## Base width and stored charge from the redistribution capacitance

When the voltage across a charge-laden base rises, the base shrinks and its carriers are redistributed over a smaller width. This adds a term to the output capacitance, from which the width and the charge can be inferred.

### Problem

The n-type base of a model insulated-gate bipolar transistor lies between a p-type emitter at $x=0$ and the edge of the collector depletion layer at $x=W(t)$. Its high-injection lifetime is $\tau=$ 0.3 µs. The assumed parameters are the donor density $N_B=$ 2 × 10¹⁴ cm$^{-3}$, area $A=$ 0.1 cm$^2$, relative permittivity 12, and diffusivities $D_n=$ 36 cm$^2$/s and $D_p=$ 12 cm$^2$/s.

In five transients the channel is off, and the total current $I_T$ is read when the depletion-layer voltage, built-in part included, reaches $V=$ 600 V. The initial charge is adjusted so that the excess charge $Q$ at the reading has the same, unknown value in all runs. These data are made for the exercise and rounded:

| $\dot V$ (V/ns) | $I_T$ (A) |
|---:|---:|
| 0.1 | 3.876 |
| 0.2 | 3.889 |
| 0.3 | 3.905 |
| 0.4 | 3.921 |
| 0.5 | 3.935 |

The current readings have independent errors of standard deviation $\sigma_I=$ 1 mA, rounding included. The voltage has an independent error of standard deviation $\sigma_V=$ 3 V, common to all runs. The ramp rates are taken as free of error. Find $W$, $Q$ and the full base width $W_B=W+W_d$, where $W_d$ is the depletion width, with their standard deviations.

### Current with a moving boundary

Currents are positive from emitter to collector, $q>0$, and a dot is a time derivative. The premises are high injection and quasineutrality in the base, an emitter that passes no electron current, and a depletion layer whose space charge is that of the donors. With $b=D_n/D_p$ and $D=\frac{2D_nD_p}{D_n+D_p}$, eliminating the field from the drift-diffusion currents gives

$$I_n=\frac{b}{1+b}I_T+qAD\frac{\partial p}{\partial x},\qquad D\frac{\partial^2p}{\partial x^2}=\frac{\partial p}{\partial t}+\frac p\tau .$$

The boundary condition is $p(W)=0$, and $Q=qA\int_0^Wp\,dx$. To lowest order the profile is a straight line,

$$p_0=\frac{2Q}{qAW}\left(1-\frac xW\right).$$

The next order assumes that $W|\dot W|/D$, $W^2/(D\tau)$ and $W^2|\dot Q|/(DQ)$ are small, and that the rates vary slowly over the time $W^2/D$. Inserting $p_0$ on the right of the diffusion equation gives, with $\xi=x/W$,

$$D\frac{\partial^2p_1}{\partial x^2}=\frac{2Q\dot W}{qAW^2}(2\xi-1)+\frac{2}{qAW}\left(\dot Q+\frac Q\tau\right)(1-\xi).$$

Since $p_0$ already holds the whole charge, $p_1$ must satisfy $p_1(W)=0$ and $\int_0^Wp_1\,dx=0$. Two integrations yield

$$p_1=\frac{2Q\dot W}{qAD}\left(\frac\xi6-\frac{\xi^2}2+\frac{\xi^3}3\right)+\frac{W}{6qAD}\left(\dot Q+\frac Q\tau\right)\left(1-5\xi+6\xi^2-2\xi^3\right).$$

The slope at the boundary then gives

$$-qAD\left.\frac{\partial p}{\partial x}\right|_W=\frac{2DQ}{W^2}-\frac13\frac{Q\dot W}{W}-\frac16\left(\dot Q+\frac Q\tau\right).$$

The depletion approximation, with permittivity $\varepsilon$, gives $W_d=\sqrt{2\varepsilon V/(qN_B)}$ and $C_j=\varepsilon A/W_d$. At fixed $W_B$, therefore, $\dot W=-C_j\dot V/(qAN_B)$. Electrons freed by the advancing depletion edge join the channel current $I_{\rm MOS}$, so $I_n(W)=I_{\rm MOS}+C_j\dot V$. As no electrons leave through the emitter, charge balance reads

$$\dot Q+\frac Q\tau=I_{\rm MOS}+C_j\dot V .$$

Solving the expression for $I_n(W)$ for the total current, with $Q_B=qAN_BW$, gives

$$I_T=\frac{4D_pQ}{W^2}+\left(1+\frac1b\right)\left[\frac56I_{\rm MOS}+C_j\left(\frac56+\frac{Q}{3Q_B}\right)\dot V\right].$$

The term $C_jQ/(3Q_B)$ is the redistribution capacitance. The factor $5/6$ is the direct contribution, unity, less the $1/6$ due to charge storage. The lifetime has cancelled through the charge balance.

The redistribution term can be checked against a closed solution. Without recombination and at constant $Q$, let $\kappa=-W\dot W/D$ be a positive constant. Then $p\propto f(\xi)/W$ solves the diffusion equation with

$$f=e^{\kappa\xi^2/2}\int_\xi^1e^{-\kappa s^2/2}ds,\qquad -qAD\left.\frac{\partial p}{\partial x}\right|_W=\frac{DQ}{W^2\int_0^1f\,d\xi}.$$

For small $\kappa$, $1/\int_0^1f\,d\xi-2=\kappa/3+O(\kappa^2)$, in agreement with the first-order slope.

### Inversion

With $I_{\rm MOS}=0$ the data follow a line $I_T=I_0+S\dot V$. Least squares with equal weights gives $I_0=$ 3.860 A and $S=$ 150 pF. The sum of squared residuals divided by $\sigma_I^2$ is 2.8 for three degrees of freedom.

How much of the rise in current with ramp rate is due to redistribution? The plot shows the readings and the fitted line for $V=$ 600 V, $I_{\rm MOS}=0$ and the same $Q$ in all runs, together with the line from the same intercept that remains when $C_jQ/(3Q_B)$ is left out. The latter is much flatter, and the redistribution term supplies 88% of the fitted slope.

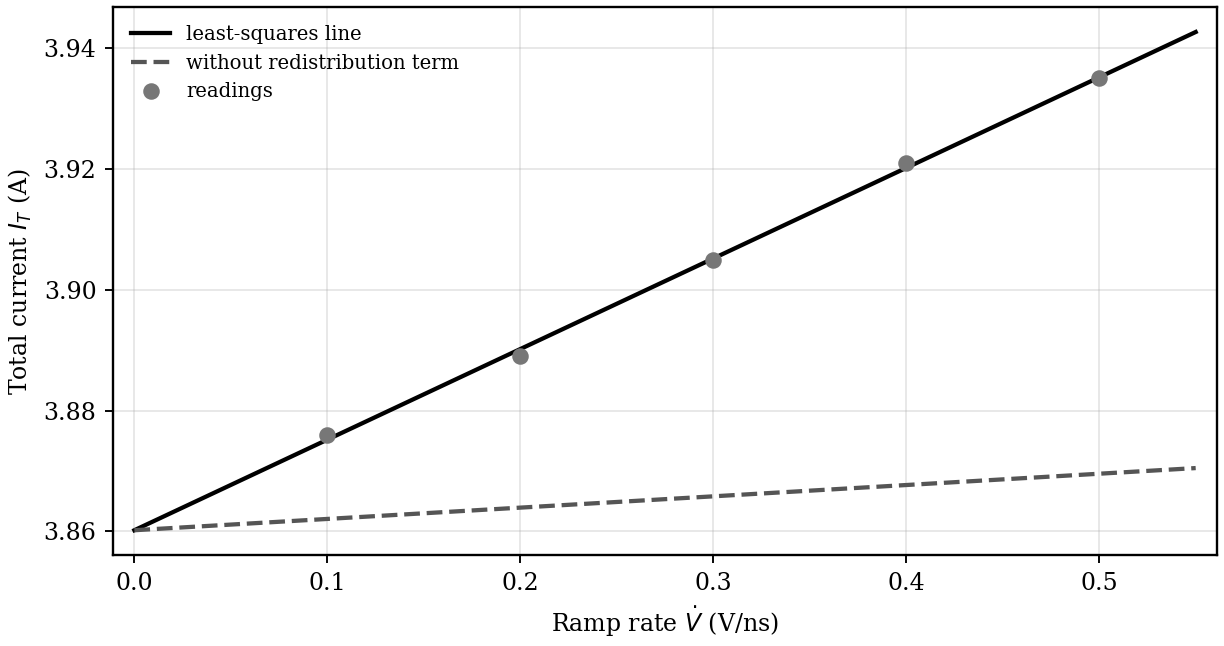

Define the measured capacitance ratio

$$r=\frac{S}{(1+1/b)C_j}=\frac56+\frac{Q}{3Q_B}.$$

The intercept gives $Q=I_0W^2/(4D_p)$. Substitution makes $Q/(3Q_B)$ linear in $W$, so

$$W=3qAN_B\frac{4D_p}{I_0}\left(r-\frac56\right),\qquad Q=\frac{I_0W^2}{4D_p}.$$

Here $W_d=$ 63.1 µm, $C_j=$ 16.8 pF and $r=$ 6.68. The inferred values are $W=$ 6.99 µm, $Q=$ 39.3 nC and $W_B=$ 70.1 µm.

### Propagation of errors

Let $\bar v$ be the mean ramp rate and $\Sigma=\sum_i(\dot V_i-\bar v)^2$. For five independent readings,

$$\sigma_S^2=\frac{\sigma_I^2}{\Sigma},\qquad \sigma_0^2=\sigma_I^2\left(\frac15+\frac{\bar v^2}{\Sigma}\right),\qquad \operatorname{cov}(S,I_0)=-\frac{\sigma_I^2\bar v}{\Sigma}.$$

Since $C_j\propto V^{-1/2}$, the ratio $r$ varies as $SV^{1/2}$. With $G=r/(r-5/6)$, differentiation gives

$$\frac{\delta W}{W}=G\left(\frac{\delta S}{S}+\frac12\frac{\delta V}{V}\right)-\frac{\delta I_0}{I_0},\qquad
\frac{\delta Q}{Q}=2G\left(\frac{\delta S}{S}+\frac12\frac{\delta V}{V}\right)-\frac{\delta I_0}{I_0}.$$

With $k$ equal to one for $W$ and two for $Q$, the relative variances to first order in the errors are

$$k^2G^2\left(\frac{\sigma_S^2}{S^2}+\frac14\frac{\sigma_V^2}{V^2}\right)+\frac{\sigma_0^2}{I_0^2}-\frac{2kG\operatorname{cov}(S,I_0)}{SI_0}.$$

The negative covariance increases both variances. For $W_B$ the voltage error also enters through $\delta W_d=\frac12W_d\,\delta V/V$. If $\sigma_{W,I}$ denotes the part of $\sigma_W$ due to the current readings,

$$\sigma_{W_B}^2=\sigma_{W,I}^2+\frac14(GW+W_d)^2\frac{\sigma_V^2}{V^2}.$$

The results for the model device are:

| Quantity | Value | Standard deviation |
|---|---:|---:|
| $W$ (µm) | 6.99 | 0.17 |
| $Q$ (nC) | 39.3 | 1.9 |
| $W_B$ (µm) | 70.07 | 0.25 |

### Consistency of the premises

The inferred values give $W^2/(D\tau)=$ 0.090 and, at the fastest ramp, $W|\dot W|/D=$ 0.10. In all runs $C_j\dot V<Q/\tau$, so $|\dot Q|<Q/\tau$ and the third small parameter lies below the first of these values. The mean excess density is $Q/Q_B=$ 17.5 times the donor density. At the fastest ramp's value of $\kappa$, the closed solution puts the redistribution contribution to the boundary slope 0.34% above its first-order value.

Omitting the storage term would replace $5/6$ by unity in the inversion and lower the inferred $W$ by 2.9%. This shift is larger than the standard deviation of $W$ from the readings and voltage together.